Dear colleague,

A planar undulator of period λ_u and deflection parameter K, traversed by an electron of Lorentz factor γ, emits its fundamental at an angle θ to the undulator axis with the wavelength

λ = (λ_u / 2γ²) (1 + K²/2 + γ²θ²).

I derive this below from the equation of motion and the retarded field. The plan is to find the time the electron needs for one undulator period, to convert it into the repetition time seen at your detector, and to show that the fundamental has nonzero strength. The numbers for your off-axis port come at the end.

1. PREMISES AND CONVENTIONS

The z axis is the undulator axis, x is horizontal and y is vertical. I use SI units. The electron has charge −e, with e > 0, and mass m. Its velocity is cβ, and γ = 1/√(1 − β²) is the Lorentz factor of its total speed. The beam energy is the total energy γmc², rest energy included.

(a) With k_u = 2π/λ_u, the magnetic field inside the undulator is

B_x = 0,
B_y = B₀ cosh(k_u y) sin(k_u z),
B_z = B₀ sinh(k_u y) cos(k_u z).

Its divergence is zero, because ∂B_y/∂y = k_u B₀ sinh(k_u y) sin(k_u z) and ∂B_z/∂z is the negative of this. Its curl is zero as well, because ∂B_z/∂y and ∂B_y/∂z both equal k_u B₀ cosh(k_u y) cos(k_u z). It is therefore a permitted static field in vacuum.

(b) The electron enters in the plane y = 0 with no vertical velocity, and its horizontal velocity averages to zero over a period.

(c) Radiation is treated classically, one electron at a time, and its recoil on the electron is neglected. A static magnetic field does no work, so γ is constant.

(d) The detector is so far away that the direction n from the source to the detector, and the distance R in the field amplitude, are constant during the passage. The angle between n and the z axis is θ.

(e) The electron is fast and the angles are small: (1 + K²)/γ² ≪ 1 and θ ≪ 1. No restriction is placed on the product γθ.

The deflection parameter is defined with the peak field:

K = eB₀ / (mck_u) = eB₀λ_u / (2πmc).

If you work with the root-mean-square field instead, your parameter is K/√2, and its square replaces K²/2 in every formula below.

2. THE TRANSVERSE MOTION

In the plane y = 0 the field has the single component B_y = B₀ sin(k_u z). The force −e v × B on an electron with v = (v_x, 0, v_z) is then

(e v_z B_y, 0, −e v_x B_y).

It has no vertical component, so the electron stays in the plane y = 0. The horizontal equation of motion is

dp_x/dt = e B₀ sin(k_u z) dz/dt.

The right-hand side is a total time derivative, and integration gives

p_x = −(eB₀/k_u) cos(k_u z) + constant.

Premise (b) sets the constant to zero. To see this, write φ = k_u z for the undulator phase. With a zero constant, p_x changes sign when φ advances by π, while the longitudinal speed, which depends on p_x², is unchanged. The two halves of each period then cancel in the average of v_x. A positive constant would make the average positive, and a negative one would make it negative, because at fixed γ the slope v_x/v_z = p_x/p_z increases with p_x.

Since p_x = γmcβ_x, the definition of K gives

β_x = −(K/γ) cos φ.

The largest horizontal velocity is thus K/γ in units of c. The slope dx/dz = β_x/β_z also changes sign when φ advances by π. Its integral over a full period vanishes, and x returns to its starting value after each period.

3. THE TIME FOR ONE PERIOD

The definition of γ gives β_x² + β_z² = 1 − 1/γ². Inserting β_x yields

β_z = √(1 − a), with a(φ) = (1 + K² cos²φ)/γ².

By premise (e), a is well below 1, so β_z stays positive and z can serve as the independent variable. The time needed to travel one undulator period is

T = (1/c) ∫ dz/β_z = (λ_u/c) ⟨1/β_z⟩,

where the integral covers one period and ⟨…⟩ is the average over φ from 0 to 2π. No approximation in a has been made so far.

The quantity averaged is 1/β_z because the electron covers a fixed distance. The drift velocity is λ_u/T, and in units of c it is

β_d = λ_u/(cT) = 1/⟨1/β_z⟩.

4. FROM ELECTRON TIME TO DETECTOR TIME

Let the electron be at position r(t), measured from an origin in the undulator. A signal emitted at time t reaches the detector, at distance R from this origin, at the time

t_d = t + R/c − n·r(t)/c.

This is the far-field form of the travel time, as premise (d) allows. Its derivative is

dt_d/dt = 1 − n·β.

The derivative is positive because |β| < 1. Signals therefore arrive in the order in which they were emitted.

Now compare two emissions one undulator period apart. The emission time has grown by T. The position has changed by λ_u along z and by nothing along x or y, so n·r has grown by λ_u cos θ. The arrival times differ by

τ = T − (λ_u/c) cos θ.

The velocity and acceleration are the same at the two emissions. The radiation field depends on n, R, velocity and acceleration at the emission time, so it is the same at the two arrivals. Inside the undulator the detected field is therefore periodic with period τ. Its Fourier frequencies are ω_h = 2πh/τ with h = 1, 2, 3, …, and the fundamental wavelength is cτ:

λ₁ = λ_u (⟨1/β_z⟩ − cos θ).

This is the resonance condition before expansion. It says that light emitted at one point leads light emitted one undulator period later by one wavelength. The azimuth of n has dropped out, because the displacement per period points along z.

The Doppler effect gives the same result by a separate route. Take a frame moving along z with the drift velocity cβ_d, and let γ_d = 1/√(1 − β_d²). Two successive equivalent points of the orbit are separated in the laboratory by the time T and the distance β_d cT. In the moving frame they occur at the same place, separated by the time T/γ_d. There the orbit is closed, with angular frequency ω′ = 2πγ_d/T. The Lorentz transformation of a light wave gives ω′ = γ_d ω(1 − β_d cos θ), hence

ω = 2π / [T(1 − β_d cos θ)].

The wavelength 2πc/ω equals cT − β_d cT cos θ = cT − λ_u cos θ, which is cτ.

5. EXPANSION FOR A FAST ELECTRON

The two terms in λ₁ are both close to 1, and their difference sets the wavelength. Each must therefore be expanded beyond its leading 1. The binomial series gives

1/β_z = (1 − a)^(−1/2) = 1 + a/2 + (3/8)a² + …

The average of cos²φ over a period is 1/2, so

⟨a/2⟩ = (1 + K²/2)/(2γ²).

For the angle,

cos θ = 1 − θ²/2 + θ⁴/24 − …

Subtraction removes the two 1s. Keeping the first surviving term from each series gives

λ = λ_u [(1 + K²/2)/(2γ²) + θ²/2]
  = (λ_u/2γ²)(1 + K²/2 + γ²θ²).

This is the stated result. The 1 comes from the electron's speed being below c. The K²/2 comes from the detour of the oscillating path, which lowers the drift velocity. The γ²θ² comes from the shorter projection of one undulator period onto the viewing direction.

The error can be bounded. Each coefficient of the binomial series is the previous one multiplied by (2n − 1)/(2n), so the coefficients are positive and decreasing. The terms from a² onward add up to at most (3/8)a²/(1 − a). Let a_m = (1 + K²)/γ² be the largest value of a. The first series then raises λ₁ above λ by at most (3/8)λ_u a_m²/(1 − a_m).

Since 1 + K²/2 is at least (1 + K²)/2, λ is at least λ_u a_m/4. Division gives a relative excess of at most (3/2)a_m/(1 − a_m).

The cosine series lowers λ₁ by at most λ_uθ⁴/24. For θ > 0, λ is also at least λ_uθ²/2, so the relative deficit is at most θ²/12. At θ = 0 it vanishes. Together,

−θ²/12 ≤ (λ₁ − λ)/λ ≤ (3/2)a_m/(1 − a_m).

Both bounds go to zero in the limit of premise (e).

6. THE FUNDAMENTAL IS PRESENT

Periodicity fixes where spectral lines may lie. It remains to show that the line with h = 1 has nonzero strength. I do this for a detector in the vertical plane through the axis, n = (0, sin θ, cos θ), which includes the forward direction.

The Liénard–Wiechert radiation field of the charge −e is

E = −(e/4πε₀cR) n × [(n − β) × dβ/dt] / (1 − n·β)³,

evaluated at the emission time. The double cross product equals

(n − β)(n·dβ/dt) − (dβ/dt)(1 − n·β).

Since n_x = 0, its x component is −β_x(n·dβ/dt) − (dβ_x/dt)(1 − n·β). By the quotient rule this is −(1 − n·β)² times the time derivative of β_x/(1 − n·β). With dt_d = (1 − n·β)dt,

E_x = (e/4πε₀cR) d/dt_d [β_x/(1 − n·β)].

Multiply by exp(iω₁t_d) and integrate over one period τ. Integration by parts produces the factor −iω₁, and the boundary terms cancel by periodicity. Changing the variable from t_d back to t removes the denominator, so the Fourier coefficient of E_x is a nonzero constant times

∫ β_x exp(iω₁t_d) dt, taken over the time T.

Now take the leading order for large γ at fixed K and γθ. Let A = 1 + K²/2 + γ²θ². Up to a constant, the phase ω₁t_d at undulator phase φ is

(λ_u/λ) ∫ (1/β_z − cos θ) dφ′
  = (1/A) ∫ (1 + K² cos²φ′ + γ²θ²) dφ′
  = φ + ξ sin 2φ, with ξ = (K/2)²/A,

where φ′ runs from 0 to φ. In the same order dt is proportional to dφ, and β_x is proportional to cos φ. The strength of the fundamental is therefore governed by

C = (1/2π) ∫ cos φ exp[i(φ + ξ sin 2φ)] dφ,

taken from 0 to 2π. Write cos φ as half the sum of exp(iφ) and exp(−iφ). The second part gives J₀(ξ)/2 by the integral representation of the Bessel functions, and the first gives J₋₁(ξ)/2 = −J₁(ξ)/2. Thus

C = [J₀(ξ) − J₁(ξ)]/2.

Because A is at least 1 + K²/2, ξ is less than 1/2. The alternating power series then give J₀(ξ) ≥ 1 − ξ²/4 > 15/16 and J₁(ξ) ≤ ξ/2 < 1/4. Hence C > 11/32 for every K > 0 and every γθ in this plane. The fundamental is present.

7. A FINITE NUMBER OF PERIODS

Let the undulator have N periods, and count the radiation from these periods alone, without the end fields. The detected field is then N copies of one waveform, each delayed by τ relative to the one before. Its spectrum is that of one copy multiplied by

|1 + exp(iωτ) + … + exp(i(N − 1)ωτ)|² = sin²(Nωτ/2)/sin²(ωτ/2).

This factor reaches its maximum N² at ωτ = 2πh. Next to the fundamental, it vanishes at ω = ω₁(1 ± 1/N). I take the maximum of this factor as the position of the line. The single-copy spectrum does not vanish there, because at ω₁ it is proportional to the Fourier coefficient of section 6.

8. WHAT THE FORMULA SAYS ABOUT AN OFF-AXIS PORT

The shift from the forward direction to the angle θ is

Δλ = λ_uθ²/2.

It contains neither γ nor K. At fixed undulator period, changing the beam energy or the magnet gap moves the on-axis and off-axis lines by the same number of nanometres, as long as the gap enters through K alone.

A small pointing change dθ moves the line by λ_uθ dθ. This vanishes on axis and grows in proportion to the angle.

For a small relative energy change dγ/γ at fixed θ and K, differentiation gives

dλ/λ = −S dγ/γ, with S = 2(1 + K²/2)/A.

On axis S is 2. Off axis it is smaller, because the angular part of λ does not depend on energy.

9. YOUR PORT AT 0.2 MRAD

The beam energy is 1 GeV, and the port looks at θ = 0.2 mrad in the vertical plane. For the undulator I take a model device with an assumed period λ_u = 50 mm, an assumed K = 1.35 and an assumed number of periods N = 40. The wavelengths below belong to this model.

The Lorentz factor is the beam energy divided by mc²:

γ = 1957.0.

The definition of K then requires a peak field B₀ = 0.289 T. The three terms in the bracket are

1, K²/2 = 0.9113 and γ²θ² = 0.1532,

with the sum A = 2.0644. The prefactor is λ_u/2γ² = 6.528 nm. Their product is the fundamental at your port:

λ = 13.48 nm,

which corresponds to a photon energy hc/λ = 92.00 eV.

In the forward direction the same undulator emits at 12.48 nm, so the off-axis shift is Δλ = 1.00 nm. The long-wavelength zero next to the on-axis line lies at λ(θ = 0)/(1 − 1/N) = 12.80 nm. Your off-axis line lies beyond it, and is thus separated from the central peak of the on-axis line.

Your beam energy is compared with a lower and a higher one in the plot of λ against θ, with λ_u = 50 mm and K = 1.35 held fixed. A higher energy gives a shorter wavelength at every angle, but all three curves rise by the same Δλ between the axis and your port, which the vertical line marks.

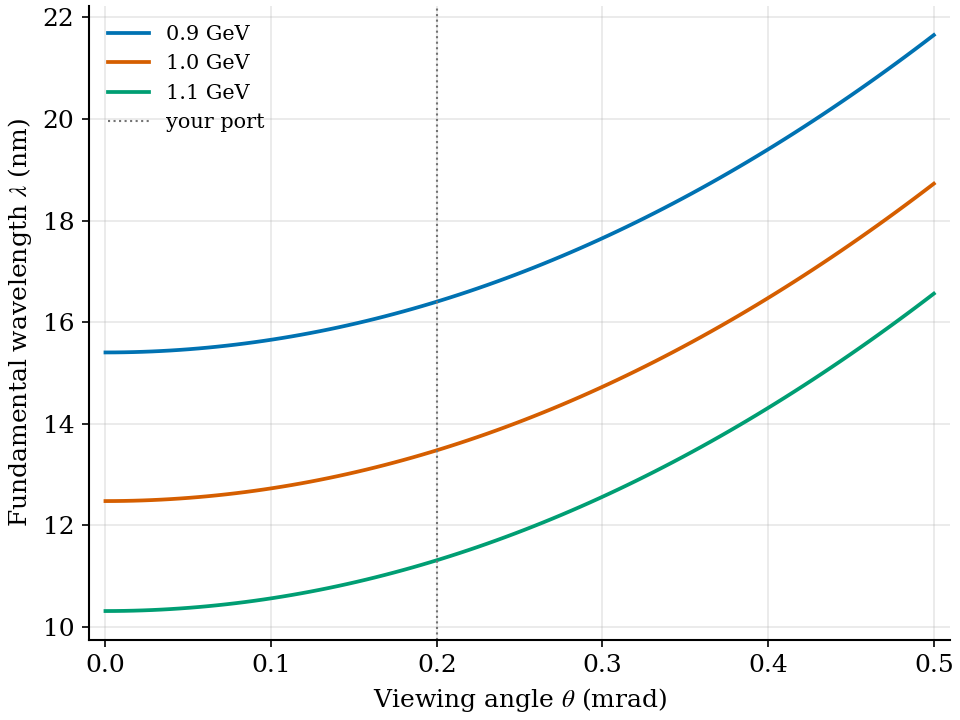

The energy sensitivity at the port is S = 1.85. The strength coefficient of section 6 is C = 0.439, above its lower bound of 11/32.

Numerical integration of the unexpanded resonance condition gives λ₁ = 13.48 nm. The bound of section 5 limits its relative excess over the expanded formula to 1.1 × 10⁻⁶, and the integrated value respects that bound.